Superexchange through a uniform bridge

Premises and conventions

A donor orbital |D⟩ and an acceptor orbital |A⟩ are joined by a chain of n ≥ 1 bridge orbitals |1⟩, …, |n⟩ with spacing a. We seek the effective coupling that the bridge creates between donor and acceptor, under three premises.

(i) One electron moves in this basis, which is real and orthonormal.

(ii) The diagonal elements of the Hamiltonian H are ε_D, ε_A and, on every bridge site, ε_B. Neighbouring bridge sites are coupled by ⟨j|H|j+1⟩ = t, and the ends by ⟨D|H|1⟩ = t_D and ⟨n|H|A⟩ = t_A. These three hopping elements are nonzero and carry their own signs. All other couplings vanish, including ⟨D|H|A⟩.

(iii) At the energy E of interest, the gap Δ = ε_B − E satisfies |Δ| > 2|t|.

Let H_B be the n × n bridge block of H. The vector with components sin(jθ) vanishes at j = 0, and also at j = n + 1 if θ = mπ/(n + 1). Since sin((j − 1)θ) + sin((j + 1)θ) = 2 cos θ sin(jθ), it is then an eigenvector of H_B with eigenvalue

εₘ = ε_B + 2t cos(mπ/(n + 1)),  m = 1, …, n.  (1)

These levels lie inside the band from ε_B − 2|t| to ε_B + 2|t|. Premise (iii) places E below the band (Δ > 0) or above it (Δ < 0), at a distance δ = |Δ| − 2|t| from the nearer edge. The bridge Green matrix G(E) = (E − H_B)⁻¹ therefore exists, and its eigenvalues are smaller than 1/δ in magnitude.

Eliminating the bridge

Write an eigenstate as c_D|D⟩ + c_A|A⟩ + |b⟩, where |b⟩ is its part on the bridge. The Schrödinger equation splits into

ε_D c_D + t_D⟨1|b⟩ = E c_D,
ε_A c_A + t_A⟨n|b⟩ = E c_A,
(E − H_B)|b⟩ = t_D c_D|1⟩ + t_A c_A|n⟩.

The last line gives |b⟩ = G(t_D c_D|1⟩ + t_A c_A|n⟩). Inserting this in the first two, and using the symmetry of G, leaves a two-state problem:

(ε_D + Σ_D)c_D + V c_A = E c_D,
V c_D + (ε_A + Σ_A)c_A = E c_A,  (2)

with

Σ_D = t_D² G₁₁,  Σ_A = t_A² Gₙₙ,  V = t_D t_A G₁ₙ.  (3)

The quantities Σ_D and Σ_A shift the two levels, and V is the superexchange coupling. All three depend on E, and no approximation has been made within the model.

The coupling as a level splitting

Consider a symmetric junction, with ε_D = ε_A = ε₀ and t_D = t_A. Reflection of the chain gives G₁₁ = Gₙₙ, so both shifts equal one function Σ(E). The solutions of (2) have c_A = ±c_D, and their energies E₊ and E₋ are zeros of

F±(E) = E − ε₀ − Σ(E) ∓ V(E).

Let E₀ be the shifted level, defined by E₀ = ε₀ + Σ(E₀), so that F±(E₀) = ∓V(E₀). With |u±⟩ = t_D(|1⟩ ± |n⟩)/√2 we have Σ ± V = ⟨u±|G|u±⟩. Because dG/dE = −G², the slope of F± is 1 + w±, where w± = ⟨u±|G²|u±⟩ ≥ 0.

Take δ at E₀, and suppose that d = δ − |V(E₀)| is positive. Every energy within |V(E₀)| of E₀ is then at least d from the band, and ⟨u±|u±⟩ ≤ 2t_D² gives w± ≤ 2t_D²/d² on that interval. As its slope is at least 1, each function F± has one zero there. The mean value theorem yields

E± − E₀ = ±V(E₀)/(1 + w±),

with w± taken at an intermediate energy. Hence E₊ − E₋ has the sign of V(E₀), and

|V(E₀)|/(1 + 2t_D²/d²) ≤ |E₊ − E₋|/2 ≤ |V(E₀)|.  (4)

If |t_D| ≪ δ, then |V| ≤ t_D²/δ ≪ δ and d ≈ δ. The two bounds then merge, and the splitting is 2|V|.

Closed form of the coupling

The matrix M = H_B − E = −G⁻¹ is tridiagonal, with Δ on the diagonal and t beside it. Call its determinant Pₙ. By Cramer's rule, (M⁻¹)₁ₙ is (−1)ⁿ⁺¹/Pₙ times the minor obtained by deleting row n and column 1. That minor is triangular with t on its diagonal and equals tⁿ⁻¹. Deleting row 1 and column 1 instead leaves a chain of n − 1 sites. Thus

V = (−1)ⁿ t_D tⁿ⁻¹ t_A/Pₙ,  Σ_D = −t_D² Pₙ₋₁/Pₙ.  (5)

Expansion of the determinant along its last row gives

Pₙ = Δ·Pₙ₋₁ − t²Pₙ₋₂,  P₀ = 1,  P₁ = Δ.

Put s = sgn Δ. Premise (iii) allows us to define κ > 0 by

cosh κ = |Δ|/(2|t|).  (6)

The substitution Pₙ = (s|t|)ⁿ pₙ turns the recurrence into pₙ = 2 cosh κ · pₙ₋₁ − pₙ₋₂, whose independent solutions are e^(nκ) and e^(−nκ). The combination with p₀ = 1 and p₁ = 2 cosh κ is pₙ = sinh((n + 1)κ)/sinh κ. Equation (5) becomes

V = (−s)ⁿ (t_D tⁿ⁻¹ t_A/|t|ⁿ) sinh κ/sinh((n + 1)κ),  (7)

and the magnitude is

|V| = |t_D t_A| sinh κ/[|t| sinh((n + 1)κ)].  (8)

These formulas hold for every n under premises (i) to (iii).

The parity rule

The hyperbolic factors in (7) are positive, so

sgn V = (−s)ⁿ sgn(t_D tⁿ⁻¹ t_A).  (9)

Each added site multiplies the sign by −sgn(tΔ). The sign is independent of n if tΔ < 0 and alternates if tΔ > 0. Reversing the phase of a bridge orbital reverses the two hopping elements that meet at it and leaves their product along the chain unchanged. Reversing |D⟩ or |A⟩ reverses V, so the sign of V refers to a stated choice of these two phases.

Choose phases that make t, t_D and t_A negative. Equation (9) then reads sgn V = −sⁿ. Below the band, V is negative for all n. Above the band, V is positive for odd n and negative for even n. In the symmetric junction the state with c_A = c_D is accordingly the lower of the pair for all n below the band, but for even n and not for odd n above it.

Decay with bridge length

Set q = e^(−2κ), so that 0 < q < 1. Writing out the hyperbolic sines in (8) gives

|V| = (|t_D t_A|/|t|)(1 − q) e^(−nκ)/(1 − qⁿ⁺¹).  (10)

Replacing the last denominator by 1 leaves a pure exponential in n, which falls short of |V| by the fraction qⁿ⁺¹. At fixed E, and for 2(n + 1)κ ≫ 1, the squared coupling therefore depends on the bridge length L = na as

V² ∝ e^(−βL),  β = 2κ/a = (2/a) arcosh(|Δ|/(2|t|)).  (11)

To follow β towards the band edge, use cosh κ = 1 + 2 sinh²(κ/2) in (6). This gives sinh²(κ/2) = δ/(4|t|), and hence

β ≈ (2/a)√(δ/|t|)  for δ ≪ |t|.  (12)

The decay constant tends to zero at the edge, and the length needed to reach the exponential regime grows as 1/κ. In the opposite regime, (n + 1)κ ≪ 1, both hyperbolic sines in (8) can be replaced by their arguments. The decay is then algebraic: |V| ≈ |t_D t_A|/[|t|(n + 1)].

The McConnell limit

At fixed n and for t/Δ → 0, the determinant Pₙ tends to the product Δⁿ of its diagonal elements. Equation (5) then reduces to McConnell's formula,

V_M = −(t_D t_A/Δ)(−t/Δ)ⁿ⁻¹.  (13)

It has the sign (9), and each added site contributes a factor −t/Δ. Its error follows from (10). Equation (6) can be written |Δ|/|t| = e^κ(1 + q), so that |V_M| = (|t_D t_A|/|t|) e^(−nκ)(1 + q)⁻ⁿ. Division gives

V/V_M = (1 − q)(1 + q)ⁿ/(1 − qⁿ⁺¹) = (1 + q)ⁿ/(1 + q + … + qⁿ).  (14)

Each binomial coefficient in the last numerator is at least 1, and the denominator is at least 1 + q. Therefore

1 ≤ V/V_M ≤ (1 + q)ⁿ⁻¹.

Since q = (1 + q)²t²/Δ² < 4t²/Δ², the condition nt²/Δ² ≪ 1 makes the ratio close to 1. To lowest order it is 1 + (n − 1)t²/Δ². At any fixed t/Δ, however, (14) grows without bound with n, because (13) has the larger decay constant

β_M = (2/a) ln(|Δ|/|t|) = β + (2/a) ln(1 + q).  (15)

Illustration: a model polyyne bridge near the band edge

Model the chain –(C≡C)ₙ– by one orbital per triple bond: the bonding combination (χ₁ + χ₂)/√2 of two parallel carbon p orbitals. All p orbitals are taken orthonormal and in phase, with Hückel couplings between adjacent atoms. The antibonding combinations and the perpendicular π system are left out of the basis. Adjacent units couple through the resonance integral t_s of the single bond between them. Each of its two atoms has the coefficient 1/√2, so t = t_s/2.

Assume t_s = −2.0 eV, a repeat length a = 0.26 nm, and end couplings t_D = t_A = −0.02 eV. Assume also that the shifted level E₀ lies δ = 0.10 eV above the top of the band for every n. The numbers below belong to this model.

With these parameters t = −1 eV and Δ = −2.10 eV. Equation (6) gives κ = 0.315, and so q = 0.533. The decay constant (11) is β = 2.42 nm⁻¹, and its band-edge form (12) gives 2.43 nm⁻¹. McConnell's formula gives β_M = 5.71 nm⁻¹.

The table compares (7) and (13) with half the splitting of the two highest eigenvalues of the full (n + 2) × (n + 2) Hamiltonian. For each n that matrix is diagonalised with ε₀ = E₀ − Σ(E₀), where Σ comes from (5). Energies are in μeV.

n | V from (7) | V_M from (13) | half splitting
1 | 190.5 | 190.5 | 190.5
2 | −117.3 | −90.70 | 117.3
3 | 79.04 | 43.19 | 79.01
6 | −28.60 | −4.664 | 28.59
9 | 11.00 | 0.5036 | 11.00
12 | −4.271 | −0.05438 | 4.269

The half splittings obey (4) and agree with |V| to within one part in a thousand. The coupling is positive for odd n and negative for even n, as (9) requires for a level above the band.

The exact coupling bends onto a straight line as the bridge grows, while McConnell's value agrees with it at n = 1 and then falls ever further below it. The figure shows both magnitudes on a logarithmic scale for δ = 0.10 eV, t = −1 eV and t_D = t_A = −0.02 eV, with the half splittings of the table as points and the curves continued between integer n. The line that |V| approaches is the pure exponential obtained from (10) by replacing its last denominator by 1.

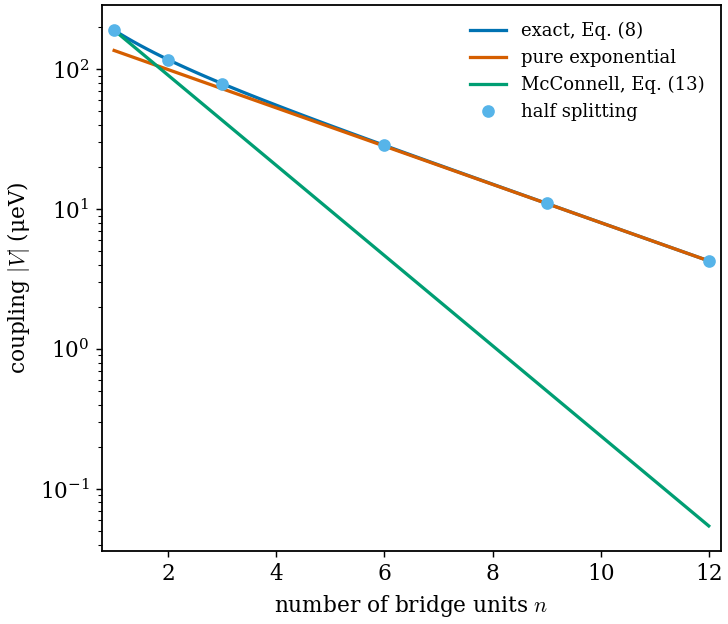

The step from one unit to two gives an apparent decay constant (2/a) ln|V(1)/V(2)| = 3.73 nm⁻¹, larger than β, because the denominator in (10) still varies with n. The fractional departure qⁿ⁺¹ from a pure exponential is below 0.01 from n = 7 onward. At n = 12, a length of 3.12 nm, the coupling exceeds McConnell's value by a factor of 78.5, and V² exceeds it by a factor of 6170.